# Heel strain of a shallow wire-bond loop in thermal cycling

## Statement

A round wire of radius $r$ is clamped at two feet a distance $S$ apart on a flat base. Its centreline has the height

$$w_0(x)=\frac H2\left(1-\cos\frac{2\pi x}{S}\right),\qquad 0\le x\le S,$$

so that $H$ is the loop height at mid-span. The wire and the base have the linear expansion coefficients $\alpha_w$ and $\alpha_b$, and both change temperature by $\Delta T$. With $\Delta\alpha=\alpha_w-\alpha_b$, the bending strain at the surface of the wire at either heel changes in magnitude by

$$\boxed{\;|\Delta\varepsilon_b|=\frac{4r\,|\Delta\alpha\,\Delta T|}{H}\;}$$

for $r\ll H\ll S$ and $|\Delta\alpha\,\Delta T|\ll (H/S)^2$. To this order the span $S$ and Young's modulus drop out.

## Premises and conventions

1. **Clamps.** The feet move with the base. They stay at equal height, and the wire leaves them tangent to the base, so $w=0$ and $w'=0$ at $x=0$ and $x=S$. A prime denotes $d/dx$.
2. **Stress-free state.** At the reference temperature the wire is free of stress in the shape $w_0$.
3. **Elastic bending.** The wire is uniform and linearly elastic, with Young's modulus $E$, cross-section $A=\pi r^2$ and second moment of area $I=\pi r^4/4$. It bends in its own plane, plane sections stay plane, and no load acts between the feet. Equilibrium is the state of least elastic energy.
4. **Inextensible centreline.** The length of the centreline changes by thermal expansion alone. The section on the axial thrust derives the condition $r\ll H$ for this premise.
5. **Shallow loop.** Terms of relative order $(H/S)^2$ are dropped.
6. **Uniform temperature.** Wire and base have the same temperature, and both expansion coefficients are constant and isotropic.

The coordinate $z$ points upward from the centreline, away from the base. A curvature change $\Delta\kappa$, counted positive when $w''$ increases, gives the bending strain change $-z\,\Delta\kappa$. Tension is positive. The free thermal strain is not part of the bending strain.

## Proof

### Step 1: removing the common expansion

Measure all lengths in a unit that expands with the base. The span then keeps the value $S$, and the free wire is enlarged by the factor

$$1+\varepsilon=\frac{1+\alpha_w\Delta T}{1+\alpha_b\Delta T}.$$

To first order in the thermal strains this gives

$$\varepsilon=\Delta\alpha\,\Delta T .$$

A common expansion of wire and base causes no bending strain, because it leaves the product of radius and curvature unchanged. The mismatch $\varepsilon$ is therefore the quantity that drives the bending.

### Step 2: wire length and loop height

For a shallow curve $\sqrt{1+w'^2}=1+w'^2/2$ to leading order. The wire is thus longer than the span by

$$\ell=\frac12\int_0^S w'^2\,dx .$$

The stated shape has the slope $w_0'=(\pi H/S)\sin(2\pi x/S)$. Since $\sin^2$ has the mean $1/2$ over a full period,

$$\ell_0=\frac12\,\frac{\pi^2H^2}{S^2}\,\frac S2=\frac{\pi^2H^2}{4S}.$$

After the temperature change the wire has the length $(1+\varepsilon)(S+\ell_0)$ over the same span $S$. Its new excess length is

$$\ell_1=\ell_0+\varepsilon S+\varepsilon\ell_0 .$$

The ratio of the last term to the one before it is $\ell_0/S=\pi^2H^2/(4S^2)$. Premise 5 drops it, which leaves

$$\ell_1=\ell_0+\varepsilon S .$$

### Step 3: the loop keeps its cosine form

Let $k=2\pi/S$ and consider the trial shape

$$w_1(x)=\frac{H_1}{2}(1-\cos kx),\qquad H_1>0,$$

with $H_1$ chosen so that its excess length is $\ell_1$. This shape has the least bending energy of all clamped shapes with that excess length, as follows.

The bending energy of a shape $w$ is

$$U[w]=\frac{EI}{2}\int_0^S (w''-w_0'')^2\,dx .$$

Write any competing shape as $w=w_1+d$. Both shapes satisfy the clamp conditions, so $d$ and $d'$ vanish at both feet. Expanding the square gives

$$U[w]-U[w_1]=\frac{EI}{2}\left[\int_0^S d''^2\,dx+2\int_0^S (w_1''-w_0'')\,d''\,dx\right].$$

For the second integral, $w_1''-w_0''=\tfrac12(H_1-H)k^2\cos kx$. One integration by parts, with $d'=0$ at the ends, yields

$$\int_0^S (w_1''-w_0'')\,d''\,dx=\frac{(H_1-H)k^3}{2}\int_0^S \sin kx\;d'\,dx .$$

Since $w_1'=\tfrac12H_1k\sin kx$, this equals

$$p\int_0^S w_1'\,d'\,dx,\qquad p=k^2\left(1-\frac{H}{H_1}\right).$$

Both shapes have the same excess length, hence $\int (w_1'+d')^2dx=\int w_1'^2dx$, or

$$2\int_0^S w_1'\,d'\,dx=-\int_0^S d'^2\,dx .$$

The energy difference becomes

$$U[w]-U[w_1]=\frac{EI}{2}\left[\int_0^S d''^2\,dx-p\int_0^S d'^2\,dx\right].$$

The function $d'$ vanishes at both ends, so it continues periodically without a jump. Its mean is zero because $d(0)=d(S)=0$. Wirtinger's inequality for periodic functions of zero mean then gives

$$\int_0^S d''^2\,dx\ \ge\ k^2\int_0^S d'^2\,dx ,$$

and therefore

$$U[w]-U[w_1]\ \ge\ \frac{EI}{2}\,(k^2-p)\int_0^S d'^2\,dx .$$

Here $k^2-p=k^2H/H_1$ is positive. The right side is positive unless $d'=0$ throughout, and then $d=0$ by the clamp conditions. The equilibrium loop is thus $w_1$, and the temperature change alters its height alone.

### Step 4: the new loop height

The formula of Step 2 applies to $w_1$ with $H_1$ in place of $H$. The length condition reads

$$\frac{\pi^2H_1^2}{4S}=\frac{\pi^2H^2}{4S}+\varepsilon S ,$$

so

$$H_1=\sqrt{H^2+\frac{4S^2\varepsilon}{\pi^2}} .$$

On cooling with $\Delta\alpha>0$ the mismatch $\varepsilon$ is negative, and the formula requires a positive radicand. To first order in $\varepsilon$,

$$H_1-H=\frac{2S^2\varepsilon}{\pi^2H}.$$

### Step 5: curvature and strain at the heel

The slope vanishes at the heel, so the curvature there equals $w''$. For the two loops

$$\kappa_0=w_0''(0)=\frac{2\pi^2H}{S^2},\qquad \kappa_1=w_1''(0)=\frac{2\pi^2H_1}{S^2}.$$

The change is

$$\Delta\kappa=\frac{2\pi^2}{S^2}\,(H_1-H)=\frac{2\pi^2}{S^2}\cdot\frac{2S^2\varepsilon}{\pi^2H}=\frac{4\varepsilon}{H}.$$

The height change grows as $S^2$, while the curvature per unit height falls as $1/S^2$. This is why the span cancels.

The enlargement of the free wire also lowers its stress-free heel curvature from $\kappa_0$ to $\kappa_0/(1+\varepsilon)$, which is a change of $-\kappa_0\varepsilon$ to first order. Compared with $4\varepsilon/H$ its magnitude is $\kappa_0H/4=\pi^2H^2/(2S^2)$, and premise 5 drops it.

At the top and bottom of the wire, $z=\pm r$, the strain change is

$$\Delta\varepsilon_b(\pm r)=\mp\frac{4r\,\Delta\alpha\,\Delta T}{H}.$$

Its magnitude is the stated result. $\blacksquare$

For $\Delta\alpha>0$, heating raises the loop, compresses the upper side of the heel and stretches the lower side. Cooling reverses both signs. At a general position the curvature change is $(4\varepsilon/H)\cos(2\pi x/S)$, so the crown at $x=S/2$ undergoes a strain change of the same magnitude as the heels and of opposite sign.

## Terms beyond the leading order

### Finite temperature swing

Within the shallow-loop premises, the height formula of Step 4 gives the strain magnitude without expansion in $\varepsilon$:

$$|\Delta\varepsilon_b|=\frac{2\pi^2r}{S^2}\left|\sqrt{H^2+\frac{4S^2\varepsilon}{\pi^2}}-H\right| .$$

Its expansion is

$$|\Delta\varepsilon_b|=\frac{4r|\varepsilon|}{H}\left(1-\frac{S^2\varepsilon}{\pi^2H^2}+\dots\right).$$

The span enters at second order in $\varepsilon$. This is the origin of the condition $|\varepsilon|\ll(H/S)^2$.

### Axial thrust

The energy of the loop $w_1$ is $U=EIk^4S(H_1-H)^2/16$, and its excess length is $\ell=k^2SH_1^2/16$. The compressive force $P$ that feeds extra length into the span does the work $P\,d\ell=dU$, hence

$$P=\frac{dU/dH_1}{d\ell/dH_1}=EIk^2\left(1-\frac{H}{H_1}\right).$$

Now let the centreline yield to this force. To leading order in the slope, its elastic shortening per length is $P/(EA)$, and the mismatch left for bending is $\varepsilon_c=\varepsilon-P/(EA)$. With $I/A=r^2/4$ and the first-order height change for $\varepsilon_c$,

$$\frac{P}{EA}=\frac{r^2}{4}\cdot\frac{4\pi^2}{S^2}\cdot\frac{2S^2\varepsilon_c}{\pi^2H^2}=\frac{2r^2}{H^2}\,\varepsilon_c .$$

Solving for $\varepsilon_c$ gives

$$\varepsilon_c=\frac{\varepsilon}{1+2r^2/H^2}.$$

The bending strain is reduced by the same factor, which tends to 1 for $r\ll H$. The thrust also puts the uniform strain $-P/(EA)$ on the whole section. Its magnitude relative to the bending strain $4r\varepsilon_c/H$ is $r/(2H)$.

### Loop steepness

This estimate takes the cosine profile as an added premise and keeps the full arc length. With $h=H/S$,

$$\frac LS=\int_0^1\sqrt{1+\pi^2h^2\sin^2 2\pi u}\;du=1+\frac{\pi^2h^2}{4}-\frac{3\pi^4h^4}{64}+\dots$$

At fixed span, $dL=L\,d\varepsilon$. The heel curvature $2\pi^2h/S$ therefore changes at the rate

$$\frac{d\kappa_1}{d\varepsilon}=\frac{2\pi^2}{S}\,\frac{L/S}{d(L/S)/dh}=\frac4H\left(1+\frac{5\pi^2h^2}{8}+\dots\right).$$

The lowered stress-free curvature of Step 5 adds $\pi^2h^2/2$ inside the bracket. The leading strain is then multiplied by

$$G=1+\frac{9\pi^2}{8}\,\frac{H^2}{S^2}+\dots$$

## Numerical illustration: aluminium wire on a silicon chip

An aluminium wire of diameter 300 µm has both feet on the same silicon chip of a power module. The loop height is $H=$ 1.2 mm and the span is $S=$ 12 mm. The model assumes an elastic wire that is free of stress at 293 K, and the chip and wire are heated from there by 60 K.

The compiled expansion coefficients at 293 K are 23.1 ppm/K for aluminium and 2.6 ppm/K for silicon (both Kaye and Laby Online, NPL). They are taken as constant over the swing. The steps are:

- radius: $r=$ 150 µm
- expansion difference: $\Delta\alpha=$ 20.5 ppm/K
- mismatch strain: $\varepsilon=\Delta\alpha\,\Delta T=$ 0.123 %
- rise of the loop from the square-root formula: $H_1-H=$ 29.5 µm
- heel strain change: $4r\varepsilon/H=$ 0.0615 %

The three further effects, each evaluated separately, multiply this strain by the following factors.

| Effect | Factor on the heel bending strain |
|---|---|
| finite temperature swing | 0.988 |
| axial thrust | 0.970 |
| loop steepness, cosine profile, full arc length | 1.11 |

The first two lower the strain, and the third raises it. For this model loop, the leading formula gives a heel bending strain range of **0.0615 %** per thermal cycle, compressive on the upper side of the heel during heating and tensile on the lower side.

The leading formula $4r\varepsilon/H$ is compared with the square-root formula for spans of 12 mm and 24 mm as the loop height varies, with $r=$ 150 µm, heating by 60 K and the expansion coefficients above held fixed; axial thrust and loop steepness are left out. All three curves fall as the loop gets taller. The square-root curves lie below the leading one, most clearly for low loops and the longer span, and approach it as $H$ grows.

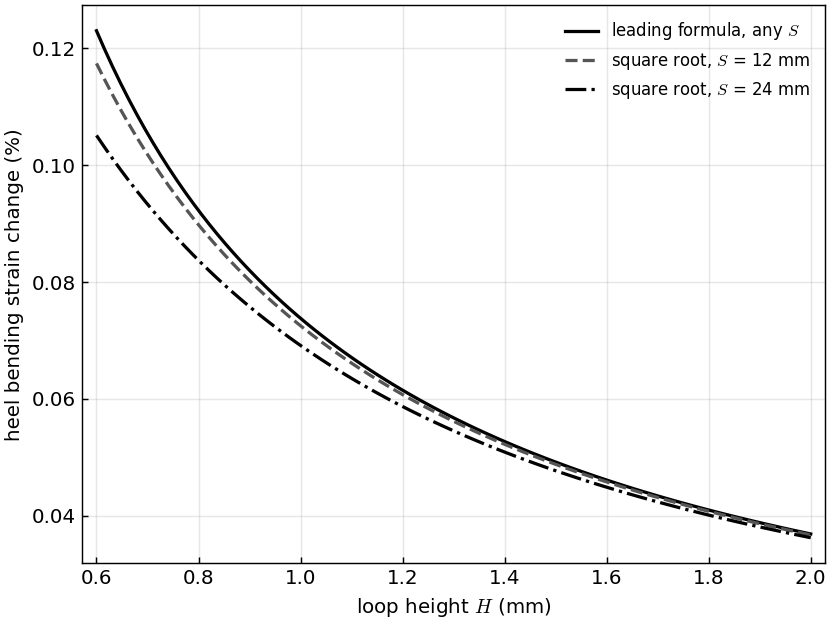

